Dispersion energy of two thin metallic sheets

Two neutral conducting sheets attract each other because the Coulomb field couples their charge fluctuations. We find the collective oscillations of the pair, add up their zero-point energies, and obtain an energy per area that falls with the separation D as D^(−5/2). We then compare this law with sums over atom pairs and evaluate it for a model of heavily doped graphene.

1. Premises and conventions

SI units are used, and e > 0 is the elementary charge. The interaction energy E is the energy at separation D minus the energy at infinite separation, so negative E means binding. Four premises define the model and the range of validity of the result.

P1. Geometry. Two identical sheets of zero thickness lie in vacuum at z = 0 and z = D. Each has area A, with periodic boundaries and the limit A → ∞ understood. Each holds mobile electrons on a fixed, uniform positive background that makes it neutral. No electrons pass between the sheets.

P2. Response. The sheet current density j, a current per unit width, responds linearly, locally and without loss to the in-plane electric field F:

∂j/∂t = W F.  (1)

The constant W is the Drude weight, and the sheets have no other polarisation. For n electrons per area with effective mass m and drift velocity v_d, the relations m ∂v_d/∂t = −eF and j = −n e v_d give W = n e²/m. With time dependence exp(−iωt) the sheet conductivity is iW/ω, which fixes our normalisation of W. In circuit terms, 1/W is the kinetic inductance per square.

P3. Fields. The Coulomb interaction is instantaneous. For a wave of angular frequency ω and wave number q, this is the limit ω ≪ cq, with c the speed of light.

P4. State. The temperature is zero, so the system is in its quantum ground state.

2. The potential of a charge wave

Let r be the position in the plane. We expand the charge density of each sheet in the real patterns

f(r) = √(2/A) cos(q·r) and f(r) = √(2/A) sin(q·r),

where q·r is the scalar product of the wave vector with r, and q alone denotes the length of that vector. The patterns are mutually orthogonal and satisfy

∇²f = −q² f,  ∫ f² d²r = 1,  ∫ |∇f|² d²r = q².

Neutrality excludes q = 0.

Put a charge density Q f(r) on the sheet at z = 0. Off the sheet the potential obeys Laplace's equation and must decay with distance, so it has the form φ = φ₀ f(r) exp(−q|z|). By Gauss's law the normal field −∂φ/∂z jumps across the sheet by the charge density divided by ε₀. This gives 2qφ₀ = Q/ε₀, and hence

φ(r, z) = Q f(r) exp(−q|z|)/(2ε₀q).  (2)

The potential that reaches the other sheet has the same pattern, reduced by the factor

u = exp(−qD).

Because the patterns are orthogonal, different patterns do not interact, and each can be treated separately.

3. The two plasma modes

Give one pattern the amplitude Q₁ on the first sheet and Q₂ on the second. The electrostatic energy is half the integral of charge density times potential, summed over both sheets. With (2) it is

U_pot = (Q₁² + Q₂² + 2u Q₁Q₂)/(4ε₀q).  (3)

The kinetic energy follows from (1). The field delivers the power j·F per area, which equals the time derivative of j²/(2W). The moving electrons therefore store the energy j²/(2W) per area.

Charge conservation ties the current to the amplitude: f dQ/dt + ∇·j = 0. Since ∇²f = −q²f, it is satisfied by j = (dQ/dt) ∇f/q². A divergence-free current could be added, but it builds up no charge, so by P3 it does not couple the sheets and contributes nothing that depends on D. Integrating j²/(2W) over both sheets gives

U_kin = [(dQ₁/dt)² + (dQ₂/dt)²]/(2Wq²).  (4)

The combinations Q₊ = (Q₁ + Q₂)/√2 and Q₋ = (Q₁ − Q₂)/√2 remove the cross term in (3). The total energy becomes a sum of two independent terms,

(dQ±/dt)²/(2Wq²) + (1 ± u) Q±²/(4ε₀q).

Each is a harmonic oscillator with inertia 1/(Wq²) and stiffness (1 ± u)/(2ε₀q). The squared frequency is stiffness divided by inertia:

ω±² = a q [1 ± exp(−qD)],  a = W/(2ε₀).  (5)

The constant a has the dimension of an acceleration. As D → ∞ both frequencies tend to the plasma frequency of a single sheet, ω_p = √(aq). At finite D the in-phase mode ω₊ lies above ω_p because like charges face each other, and the out-of-phase mode ω₋ lies below it because opposite charges do.

4. The zero-point energy

By P4 each oscillator has the energy ħω/2. One pattern thus contributes (ħ/2)(ω₊ + ω₋ − 2ω_p) to E. By (5) this equals −(ħω_p/2) g(u), where

g(u) = 2 − √(1 + u) − √(1 − u).  (6)

For 0 < u ≤ 1 we have [√(1 + u) + √(1 − u)]² = 2 + 2√(1 − u²) < 4, so g is positive. The lower mode drops by more than the upper mode rises, and every pattern contributes to binding.

To count the patterns, note that periodic boundaries allow A/(2π)² wave vectors per unit area of the wave-vector plane. A vector and its opposite together supply one cosine and one sine, so there is one pattern per vector. A ring of radius q and width dq therefore holds A q dq/(2π) patterns, and

E/A = −(ħ/(4π)) ∫₀^∞ q √(aq) g(exp(−qD)) dq.  (7)

The substitution x = qD takes the separation out of the integral:

E/A = −(S/(4π)) ħ √a D^(−5/2),

S = ∫₀^∞ x^(3/2) g(exp(−x)) dx.  (8)

The exponent has two sources. The number of patterns per area in a given interval of x scales as D^(−2), and their frequency √(ax/D) scales as D^(−1/2).

5. The coefficient

In the binomial series of the two square roots in (6), the odd powers cancel and the constant terms cancel the 2. What remains is

g(u) = Σ c_k u^(2k) = u²/4 + 5u⁴/64 + …,

c_k = 2 binom(4k, 2k)/[(4k − 1) 16^k],

where k runs over the positive integers and binom is the binomial coefficient.

All c_k are positive, so g(u)/u² increases with u, and g(u) ≤ g(1) u² = (2 − √2) u². The integrand of S is then bounded by (2 − √2) x^(3/2) exp(−2x). The integral converges without a short-wavelength cutoff, and waves with qD ≫ 1 are exponentially suppressed.

Positivity also permits integration term by term. Each term contains

∫₀^∞ x^(3/2) exp(−2kx) dx = Γ(5/2)/(2k)^(5/2),

with Γ(5/2) = 3√π/4. Hence

S = (3√π/4) Σ c_k/(2k)^(5/2) = 0.06298.  (9)

The first term, which is of second order in the coupling u, supplies 93.3 percent of the sum.

Inserting a = W/(2ε₀) in (8) gives the dispersion energy of two thin metallic sheets:

E/A = −K ħ √(W/(4πε₀)) D^(−5/2),

K = S/√(8π) = 0.01256.  (10)

To pass to Gaussian units, replace 4πε₀ by 1. With W = n e²/m, equations (5) and (10) then read

ω±² = (2π n e² q/m) [1 ± exp(−qD)],

E/A = −0.0126 ħ √(n e²/m) D^(−5/2).

We return to SI units. The force per area, counted negative for attraction, is

P = −∂(E/A)/∂D = (5/2) (E/A)/D,  (11)

and its magnitude falls as D^(−7/2).

6. Comparison with insulating sheets and half-spaces

For the comparison we replace P2 by the premise of an atom-based model: two atoms a distance R apart contribute −C₆/R⁶, with a constant C₆, and the pair energies add. Let each sheet carry σ atoms per area, spread uniformly. An atom in one sheet sees 2πσ r dr atoms of the other sheet in a ring of radius r, at the distance R = √(r² + D²). Multiplying by the σ atoms per area of the first sheet gives

E/A = −C₆σ² ∫₀^∞ 2π r dr/(r² + D²)³ = −π C₆σ²/(2D⁴).  (12)

Two half-spaces with N atoms per volume and a gap D can be cut into such sheets. Slices at depths z and z′ have σ = N dz and σ = N dz′ and are D + z + z′ apart. Integrating (12) over both depths gives

E/A = −(π C₆N²/2) ∫₀^∞ ∫₀^∞ dz dz′/(D + z + z′)⁴ = −π C₆N²/(12D²).  (13)

The metallic law (10) thus decays faster than that of the half-spaces and more slowly than that of the insulating sheets. The ratio of (10) to (12) grows as D^(3/2), so no constant C₆ in (12) can reproduce (10) over a range of separations.

The cause of this difference can be isolated within the sheet model. Take electrons of mass m and tie each to its rest position with a spring of natural frequency ω₀. The sheet becomes an insulator that is polarisable in its plane. For a displacement ξ, the spring energy mω₀²ξ²/2 is the kinetic energy with dξ/dt replaced by ω₀ξ. By (4) the springs therefore add ω₀²(Q₁² + Q₂²)/(2Wq²) to U_pot, which raises both squared frequencies by ω₀²:

ω± = Ω √(1 ± w),  Ω² = ω₀² + aq,  w = aqu/Ω².

Equation (7) now holds with Ω g(w) in place of √(aq) g(u). In the limit D ≫ a/ω₀² at fixed x = qD, we have Ω → ω₀, w → aqu/ω₀² and g(w) → w²/4. Using ∫₀^∞ q³ exp(−2qD) dq = 3/(8D⁴), we find

E/A → −3ħa²/(128π ω₀³ D⁴).  (14)

Binding the electrons restores the power D^(−4) of (12). In the insulator the springs supply the restoring force, and the relative coupling w at fixed x falls as 1/D. In the metal the Coulomb field supplies both the restoring force and the coupling, so their ratio u = exp(−x) at fixed x does not weaken with distance.

7. Drude weight of a doped graphene model

We model heavily doped graphene as a two-dimensional channel with the assumed band energies ±ħvk and an assumed fourfold degeneracy from spin and valley. Here k is the electron wave number and v is a constant velocity. The lower band is full, and the upper band is filled to the Fermi energy E_F = ħv k_F. The density of mobile electrons is

n = 4 π k_F²/(2π)² = k_F²/π.

A uniform field F along one axis shifts every electron wave vector by the same amount δk, with ħ d(δk)/dt = −eF. To first order in δk, the edge of the Fermi disc moves outward by δk cos θ at the angle θ from that axis. The electrons at this edge have the velocity component v cos θ along the axis, so

j = −e [4/(2π)²] ∫₀^(2π) (v cos θ)(δk cos θ) k_F dθ = −e v k_F δk/π.

Differentiating with respect to time gives (1), with

W = e² v k_F/(πħ) = e² E_F/(πħ²).  (15)

This equals n e²/m with m = E_F/v².

The rigid shift treats the field as uniform and keeps each electron in its band. A transition between the bands at fixed k needs an empty final state, and so an energy of at least 2E_F. For this model, P2 therefore stands for the limits q ≪ k_F, qv ≪ ω and ħω ≪ 2E_F.

Inserting (15) in (10) gives

E/A = −(K/(2π)) e √(E_F/ε₀) D^(−5/2).  (16)

At a given Fermi energy, both ħ and v have cancelled. Since E_F is proportional to √n, the attraction grows as n^(1/4), and doubling it takes 16 times the carrier density.

8. Numerical illustration

Take two such channels at D = 50 nm, with an assumed Fermi energy E_F = 0.6 eV and an assumed velocity v = 10⁶ m/s. All values below belong to this model under P1 to P4.

The Fermi wave number is k_F = 0.912 nm⁻¹, and the carrier density is n = 2.64 × 10¹³ cm⁻². Equation (15) gives W = 7.06 × 10¹⁰ A/(V s), so that a = 3.99 × 10²¹ m/s².

At the representative wave number q = 1/D, a single sheet has ħω_p = 186 meV. By (5) the coupling splits this into ħω₊ = 217 meV and ħω₋ = 148 meV. The zero-point energy of that pattern is lowered by 3.29 meV.

At the same wave number, the four ratios that P2 and P3 take to zero are each below one fifth:

q/k_F = 0.022,
qv/ω_p = 0.071,
ħω_p/(2E_F) = 0.15,
ω_p/(cq) = 0.047.

The sum over all patterns, equation (16), and the force per area, equation (11), are

E/A = −5.97 × 10⁻⁸ J/m²,
P = −2.99 Pa.

For insulating sheets at the same separation, with the assumed parameters C₆ = 20 eV Å⁶ and σ = 40 nm⁻², equation (12) gives E/A = −1.29 × 10⁻⁹ J/m². The metallic sheets are bound 46.3 times as strongly. Doubling the separation divides the metallic energy by 2^(5/2) = 5.66 and the insulating energy by 16, so at 100 nm the ratio rises to 131.

The separation D is varied in the figure, which shows the binding energy per area −E/A on logarithmic axes for the metallic sheets, equation (16) with E_F = 0.6 eV, and for the insulating sheets, equation (12) with C₆ = 20 eV Å⁶ and σ = 40 nm⁻². The two laws are straight lines of slopes −5/2 and −4. Their ratio, 46.3 at the marked separation of 50 nm, therefore grows as D^(3/2).

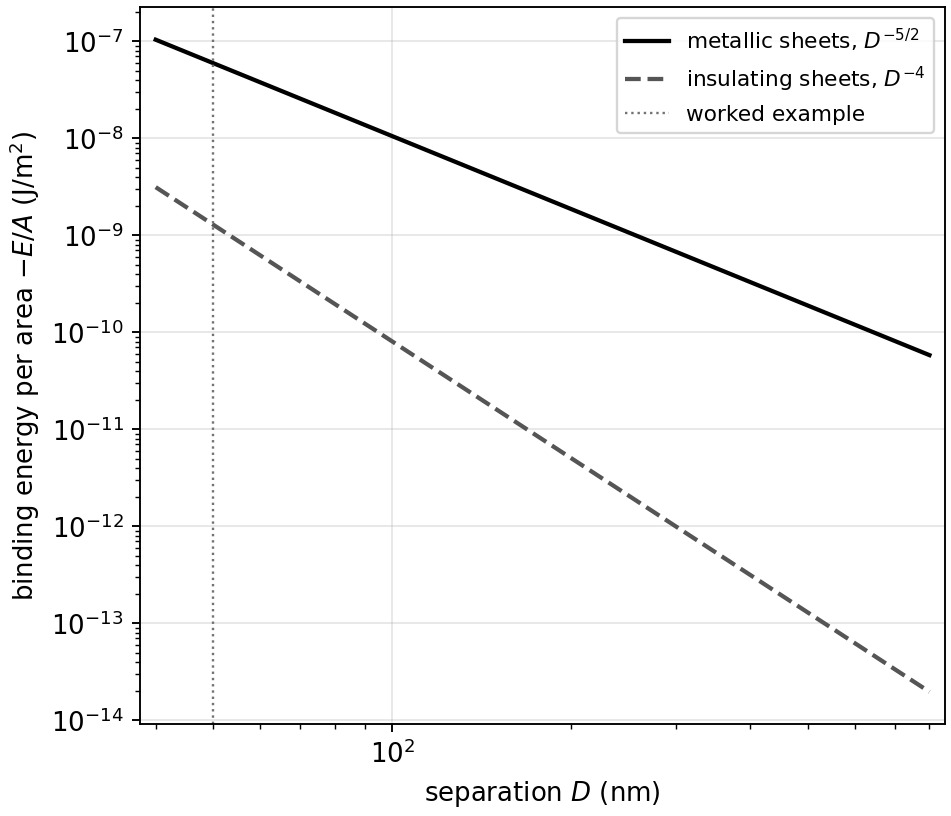

